Dear colleague,

How do the residence time of CO on Pt, and the site from which it desorbs, respond when one energy of the adsorption landscape shifts?

**Model.** Take an isolated molecule on a model Pt(111) surface, where each top site (state 1) adjoins six bridge sites and each bridge site (state 2) adjoins two top sites. It starts on top, hops $1\to2$ at rate $a$ and $2\to1$ at rate $b$, and leaves this superbasin irreversibly by desorbing at rates $e_1$ and $e_2$. Jumps are memoryless, with

$$a=6\nu\exp[-\beta(E_h-E_1)],\quad b=2\nu\exp[-\beta(E_h-E_2)],\quad e_i=\nu\exp[-\beta(E_d-E_i)].$$

Here $\beta=1/k_BT$, $\nu$ is a fixed prefactor, $E_1<E_2$ are the well bottoms, $E_h$ is the hop saddle and $E_d$ the desorption threshold.

**Escape.** A visit to state 1 lasts $1/(a+e_1)$ on average and ends in a hop with probability $a/(a+e_1)$; likewise for state 2. If a quantity accrues at rate $c_i$ in state $i$, its mean total $x_i$ from a start in $i$ obeys

$$x_1=\frac{c_1+ax_2}{a+e_1},\qquad x_2=\frac{c_2+bx_1}{b+e_2}.$$

Eliminating $x_2$ gives

$$x_1=\frac{(b+e_2)c_1+ac_2}{D},\qquad D=ae_2+be_1+e_1e_2.$$

Choosing $(c_1,c_2)=(1,0)$ and $(0,1)$ gives the mean times spent on top and bridge, $t_1=(b+e_2)/D$ and $t_2=a/D$. The mean escape time $\tau=t_1+t_2$ and the probability $P=e_1t_1$ of leaving from top are therefore

$$\tau=\frac{a+b+e_2}{D},\qquad P=\frac{e_1(b+e_2)}{D}.$$

**Reasoning.** Let $\lambda=\exp(-\beta\delta)$ for an energy shift $\delta$, and let primes mark shifted values.

*Deepen well $i$ by $\delta$.* Both rates out of it are multiplied by $\lambda$. Every branching probability stays the same, while visits to that well last $1/\lambda$ times as long. Hence

$$P'=P,\qquad \frac{\tau'}{\tau}-1=\frac{t_i}{\tau}\left(\frac1\lambda-1\right).$$

A deeper well lengthens the stay; a shallower one ($\delta<0$) shortens it by a fraction less than $t_i/\tau$.

*Raise the hop saddle by $\delta$.* Both $a$ and $b$ are multiplied by $\lambda$. Their ratio survives, but the molecule lingers on its starting site, where desorption is slower. Thus $\tau$ and $P$ should both rise. Subtraction confirms both signs, since $e_2>e_1$:

$$\tau'-\tau=\frac{(1-\lambda)\,ae_2(e_2-e_1)}{DD'},\qquad P'-P=\frac{(1-\lambda)\,ae_1e_2^2}{DD'},$$

with $D'=\lambda(ae_2+be_1)+e_1e_2$.

**Calculation.** Set $E_1=0$ and assume $E_2$ = 0.06 eV, $E_h$ = 0.25 eV, $E_d$ = 1.3 eV and $\nu$ = 10¹³ s⁻¹; the results belong to this model. At 500 K, $\tau$ = 0.554 and $P$ = 0.250, with $\tau$ in seconds, and the bridge share is $t_2/\tau$ = 0.427.

| Change | $\tau'/\tau-1$ | $P'-P$ |
|---|---|---|
| Bridge well deeper by 50 meV | +0.936 | 0 |
| Bridge well shallower by 50 meV | −0.293 | 0 |
| Top well deeper by 50 meV | +1.26 | 0 |
| Saddle higher by 50 meV | +9.23 × 10⁻¹² | +5.36 × 10⁻¹² |
| Saddle higher by 300 meV | +4.45 × 10⁻⁹ | +2.58 × 10⁻⁹ |

Deepening the top well has the larger effect because the molecule spends more time there. The larger saddle shift adds 2.46 ns to $\tau$.

Does the saddle catch up with the wells as the shift grows? The plot shows $\tau'/\tau-1$ against $\delta$ on a logarithmic scale for each of the three changes, at 500 K and with the other energies held fixed. Over this range the curves run parallel, each growing as $1/\lambda-1$, so raising the saddle remains about 1.0 × 10¹¹ times less effective than deepening the bridge well by the same amount.

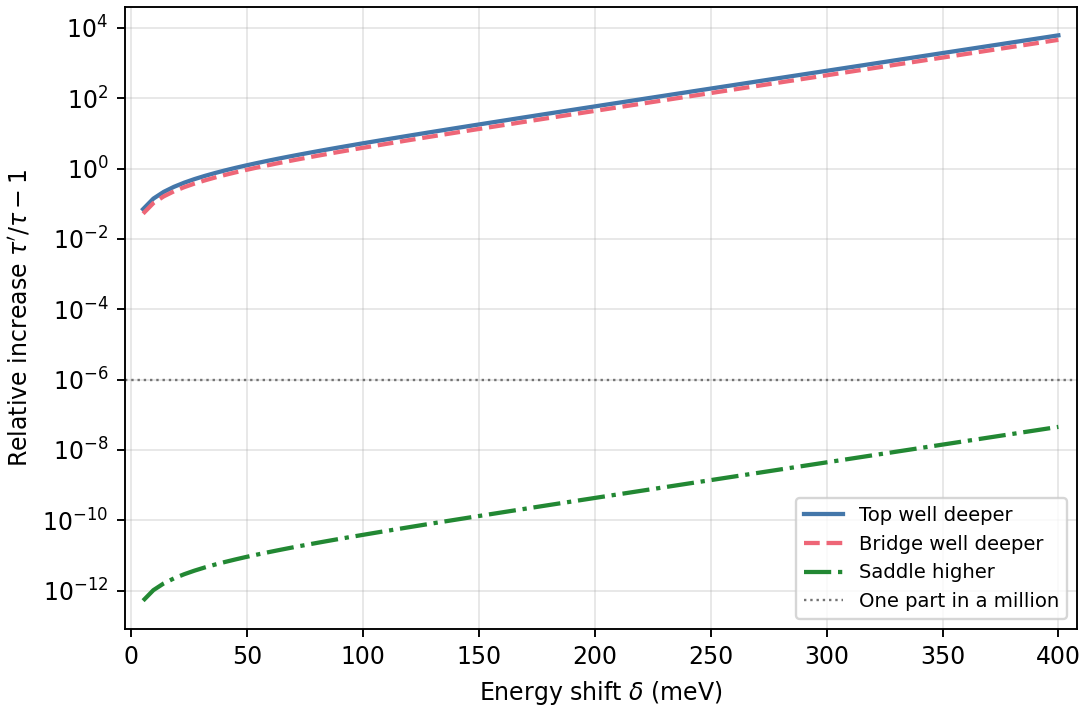

In this model, then, a known shift of one well lets you read that site's share of the residence time from the change in $\tau$, whereas slowing the hops by a factor of 1060 changes $\tau$ by less than one part in a million.